From ballistic flight to heat diffusion: problems with solutions

This page follows hot electrons from their first flight to diffusive spreading, derives the hyperbolic heat equation from the same picture, and ends with majority and minority electrons in a model of a Ni film on Al.

Model and conventions

• At t = 0 a thin plane at z = z₀ emits electrons isotropically. Problems 1 to 6 use an unbounded medium.
• Every electron has the same constant speed v. Its direction cosine along z is μ, so its velocity along z is vμ. Isotropic means that μ is uniform on −1 ≤ μ ≤ 1.
• Collisions occur at the constant rate 1/τ. Each one keeps the speed and draws a new, isotropic direction.
• Densities and fluxes of electrons are per emitted electron. Angle brackets ⟨ ⟩ are averages over all emitted electrons. Where z₀ is not written, z₀ = 0.

Problem 1. How far do the electrons spread?

Find the variance ⟨z²⟩ at time t.

Solution. Take two times t₂ < t₁. The electron flies without a collision between them with probability exp[−(t₁ − t₂)/τ]. In that case both velocities are equal, and their product averages to v²⟨μ²⟩ = v²/3. If there is at least one collision, the later direction is independent of the earlier one, and the product averages to zero. Hence

  ⟨v_z(t₁) v_z(t₂)⟩ = (v²/3) exp(−|t₁ − t₂|/τ).

The position is the time integral of v_z, so ⟨z²⟩ is the double integral of this correlation over 0 < t₁, t₂ < t. Pairs with separation s = |t₁ − t₂| carry the weight 2(t − s):

  ⟨z²⟩ = (2v²/3) ∫₀ᵗ (t − s) exp(−s/τ) ds
     = (2/3) v²τ² [t/τ − 1 + exp(−t/τ)].

For t/τ → 0 the bracket tends to t²/(2τ²), which gives ⟨z²⟩ → v²t²/3, the value for free flight. For t/τ → ∞ the variance grows as 2Dt with the diffusivity D = v²τ/3.

Problem 2. Where is the crossover?

Define the local exponent p = d ln⟨z²⟩ / d ln t. Show that it falls steadily from 2 to 1.

Solution. Write x = t/τ. The prefactor drops out of the logarithmic derivative:

  p = x(1 − e⁻ˣ) / (x − 1 + e⁻ˣ).

The inverse is easier to read:

  1/p = 1/(1 − e⁻ˣ) − 1/x.

Its derivative is

  d(1/p)/dx = 1/x² − 1/[4 sinh²(x/2)].

Since sinh(x/2) > x/2 for x > 0, this derivative is positive. So 1/p rises and p falls at all times. The limits are p → 2 for x → 0 and p → 1 for x → ∞. At t = τ the exponent is 1.72. The crossover is therefore gradual, and x = t/τ alone fixes the position on it.

The steady fall of the local exponent p from 2 to 1 is plotted against t/τ on a logarithmic time axis. The curve leaves the free-flight value smoothly and approaches the diffusive value slowly: at t = 10τ the exponent is still 1.11.

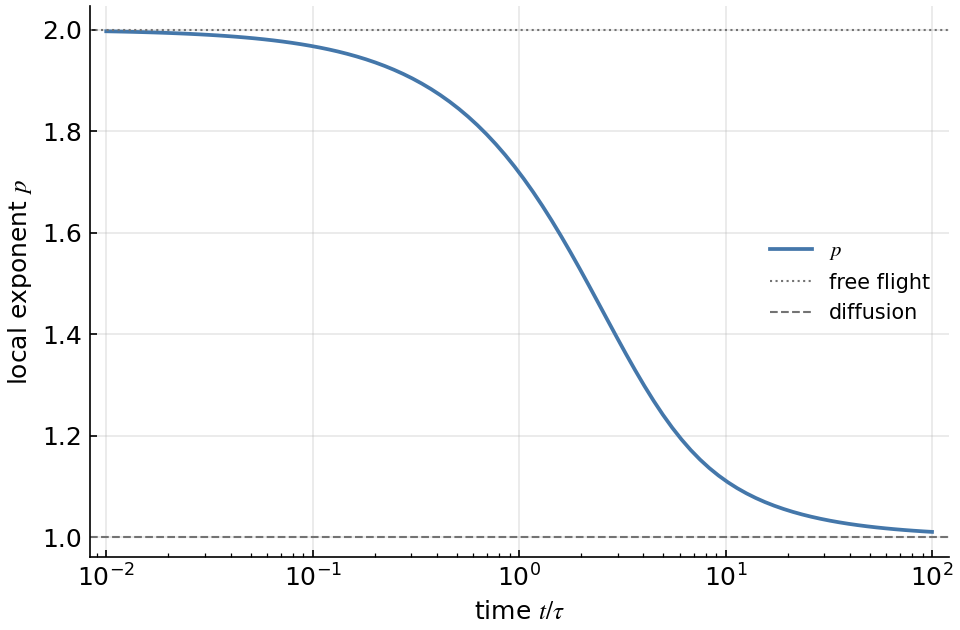

Problem 3. What arrives without a collision?

Find the flux of electrons on their first flight through a plane at distance d = |z − z₀| from the source. Then find the fraction of all emitted electrons that cross this plane on their first flight.

Solution. At time t an electron that has not collided sits at z − z₀ = vμt. Since μ is uniform with density 1/2, these electrons have the position density

  exp(−t/τ)/(2vt) for |z − z₀| < vt,

and zero beyond. All first-flight electrons found at distance d at time t move away from the source with the velocity component d/t. Density times velocity gives the outward flux

  J(d, t) = d exp(−t/τ)/(2vt²) for vt > d,

and J = 0 for vt < d. The flux jumps up at t = d/v, when the electrons with |μ| = 1 arrive. Afterwards both factors that depend on time fall, so the jump is also the maximum:

  J_max = (v/2d) exp[−d/(vτ)].

For the fraction, integrate over t from d/v to ∞ and substitute u = vt/d. With X = d/(vτ),

  F = (1/2) ∫₁^∞ exp(−Xu)/u² du = (1/2) E₂(X),

where E₂ is the exponential integral of order 2, defined by the integral shown. For X → 0 this gives F = 1/2, the half of the electrons emitted towards the plane.

The same substitution with a later starting time T > d/v gives the part that arrives after T:

  F(after T) = [d/(2vT)] E₂(T/τ).

Problem 4. How does a heat-flux equation with memory arise?

Derive a closed equation for the heat flux from the first angular moment of the Boltzmann equation. Show that it keeps the variance of Problem 1.

Solution. Let f(z, μ, t) be the density of electrons in z and μ. Define three moments over μ:

  n = ∫ f dμ, j = v ∫ μ f dμ, Π = ∫ μ² f dμ.

Flight and isotropic collisions give

  ∂f/∂t + vμ ∂f/∂z = −(f − n/2)/τ.

Integrate over μ, first as it stands and then with the weight vμ:

  ∂n/∂t + ∂j/∂z = 0,
  τ ∂j/∂t + j = −v²τ ∂Π/∂z.

These two equations contain three unknowns. The closure sets Π = n/3 at every point, which is the value for a locally isotropic distribution.

To pass to heat, let each electron carry the same excess energy. Energy density and heat flux q are then n and j times one common factor. Define the electron temperature Te by setting the excess energy density equal to Ce(Te − T₀), with a constant heat capacity Ce per volume and a uniform starting temperature T₀. The closed equation becomes

  τ ∂q/∂t + q = −κ ∂Te/∂z, κ = Ce v²τ/3.

Now the variance V = ∫ z² n dz. Integration by parts has no boundary terms, because the density vanishes at large distance. The two moment equations give

  dV/dt = 2 ∫ z j dz,
  τ d²V/dt² + dV/dt = 2v²τ ∫ Π dz.

In the full kinetic model the directions of all electrons taken together start isotropic, and collisions keep them so. Hence ∫ Π dz = 1/3 holds at all times without any closure. The closure gives the same 1/3 because ∫ n dz = 1. Both descriptions therefore obey

  τ d²V/dt² + dV/dt = 2v²τ/3, V(0) = 0, dV/dt(0) = 0,

where the last condition expresses isotropic emission, j = 0 at t = 0. The solution is the variance of Problem 1.

Problem 5. What does the closure change?

Find the front speed of the closed equations and the share of electrons in the front. Compare ⟨z⁴⟩ with the kinetic value at early times.

Solution. Set c = v/√3 and define n₊ = (n + j/c)/2 and n₋ = (n − j/c)/2. With Π = n/3 the moment equations turn into

  ∂n₊/∂t + c ∂n₊/∂z = (n₋ − n₊)/(2τ),
  ∂n₋/∂t − c ∂n₋/∂z = (n₊ − n₋)/(2τ).

These are the equations of walkers that move along z at speed c and reverse at the rate 1/(2τ). Isotropic emission starts half of them in each direction. It follows that

• nothing lies beyond |z| = ct, so the front speed is v/√3, while the kinetic front moves at v;
• each of the two fronts holds the walkers that have never reversed, a share (1/2) exp[−t/(2τ)] concentrated at one point.

For t/τ → 0 all walkers sit at ±vt/√3, and ⟨z⁴⟩ → v⁴t⁴/9. In the kinetic model z = vμt and ⟨μ⁴⟩ = 1/5, so ⟨z⁴⟩ → v⁴t⁴/5. The second moments agree and the fourth moments differ by the factor 9/5. The closure thus preserves the width of the distribution and alters its shape.

Problem 6. What happens when the lattice takes up heat?

Let electrons and lattice exchange energy at the rate G(Te − Tl) per volume. The lattice has the constant heat capacity Cl and conducts no heat itself. The exchange takes place in the same collisions that randomise the direction, so the flux still relaxes with τ. Find the variance S of the total deposited energy, and evaluate it for a model metal.

Solution. The hyperbolic two-step equations are

  Ce ∂Te/∂t = −∂q/∂z − G(Te − Tl),
  Cl ∂Tl/∂t = G(Te − Tl),
  τ ∂q/∂t + q = −κ ∂Te/∂z.

The exchange terms contain no derivatives. They leave the characteristic speeds at ±√[κ/(Ce τ)] = ±v/√3, with a third speed of zero for the lattice. The front speed of Problem 5 therefore stays.

Let N be the fraction of the deposited energy that is in the electrons, with N(0) = 1. Integrating the first two equations over z gives

  N = r + (1 − r) exp(−gt), r = Ce/(Ce + Cl), g = G(1/Ce + 1/Cl).

Let Q = ∫ z q dz per deposited energy. The exchange moves energy between the two systems at fixed z, so it cancels from the total:

  dS/dt = 2Q, τ dQ/dt + Q = D N, D = κ/Ce = v²τ/3.

With Q(0) = S(0) = 0 and gτ ≠ 1, the solution is

  S = 2D { r A + [(1 − r)/(1 − gτ)] B },
  A = t − τ[1 − exp(−t/τ)],
  B = [1 − exp(−gt)]/g − τ[1 − exp(−t/τ)].

For G → 0 both A and B equal t − τ[1 − exp(−t/τ)], and S returns to the variance of Problem 1. At late times Q → rD, so S grows at the rate 2κ/(Ce + Cl). This is ordinary diffusion with the heat capacity of both systems.

Numbers for the model metal. The assumed parameters are v = 0.5 nm/fs, τ = 10 fs, Ce = 0.3 J/(cm³ K), Cl = 4 J/(cm³ K) and G = 1 J/(cm³ K ps). They give an exchange time 1/g of 279 fs. After 1 ps the root-mean-square spread √S is 23.1 nm. With G = 0 it would be 40.6 nm. Energy held by the lattice does not move, which reduces the spread.

Problem 7. Majority and minority electrons in a model of Ni on Al

A ferromagnetic film of thickness 20 nm lies on a second metal, in the geometry of Ni on Al. A plane in the middle of the film emits equal numbers of majority and minority electrons at t = 0. Both have the assumed speed v = 0.5 nm/fs. The assumed scattering times are τ↑ = 20 fs for majority and τ↓ = 5 fs for minority electrons. Collisions keep the spin. Since speed and scattering times are assumed, all results below belong to this model.

(a) Find spread and exponent for each spin when the first electrons reach the interface.
(b) Find the spin polarisation of the first-flight flux arriving at the interface.
(c) Compare the arrival with that of the first-moment closure.

Solution.

(a) The interface and the free surface are both at the distance d = 10 nm from the source. No electron has met a boundary before t_a = d/v = 20 fs, so up to this time the results for the unbounded medium apply. At t = t_a they give

  majority: t_a/τ↑ = 1, √⟨z²⟩ = 4.95 nm, p = 1.72
  minority: t_a/τ↓ = 4, √⟨z²⟩ = 3.55 nm, p = 1.30

At the same moment in the same film, the minority electrons are further along the crossover to diffusion.

(b) Count the electrons as they arrive, before the interface acts on them, and leave out those that were reflected at the free surface. Problem 3 then applies to each spin. The maximum fluxes, reached at t_a, are

  majority: 9.20 per ps
  minority: 0.458 per ps

per emitted electron of that spin. Define the polarisation as P = (J↑ − J↓)/(J↑ + J↓). Distance, speed and the factor 1/t² are common to both spins and cancel. What remains is

  P(t) = tanh[(t/2)(1/τ↓ − 1/τ↑)] for t > d/v.

The polarisation starts at 0.905 at t_a and rises afterwards, because the minority flux decays faster. Integrated over time, the fractions F = E₂(X)/2 are

  majority: 7.42 percent
  minority: 0.160 percent

of the emitted electrons of each spin. The polarisation of all first-flight arrivals is 0.958. It exceeds the starting value, as the average of a rising P(t) must. Equal emission of both spins thus becomes a spin-polarised pulse through the difference in scattering time alone.

(c) The closure has the front speed v/√3 for both spins. Its first signal reaches the interface at √3 t_a = 34.6 fs. By then the kinetic model has already delivered

  majority: 79.2 percent
  minority: 98.0 percent

of its first-flight arrivals. The closure instead brings a concentrated front at √3 t_a. By Problem 5 this front holds (1/2) exp[−√3 t_a/(2τ)] of the electrons of each spin:

  majority: 21.0 percent
  minority: 1.57 percent

For both spins this is more than the whole first-flight fraction in (b). Up to t_a the closure gives the spread in (a) correctly for each spin. For the arrival time and the size of the first pulse at the interface, the first-flight flux of Problem 3 is the one to use.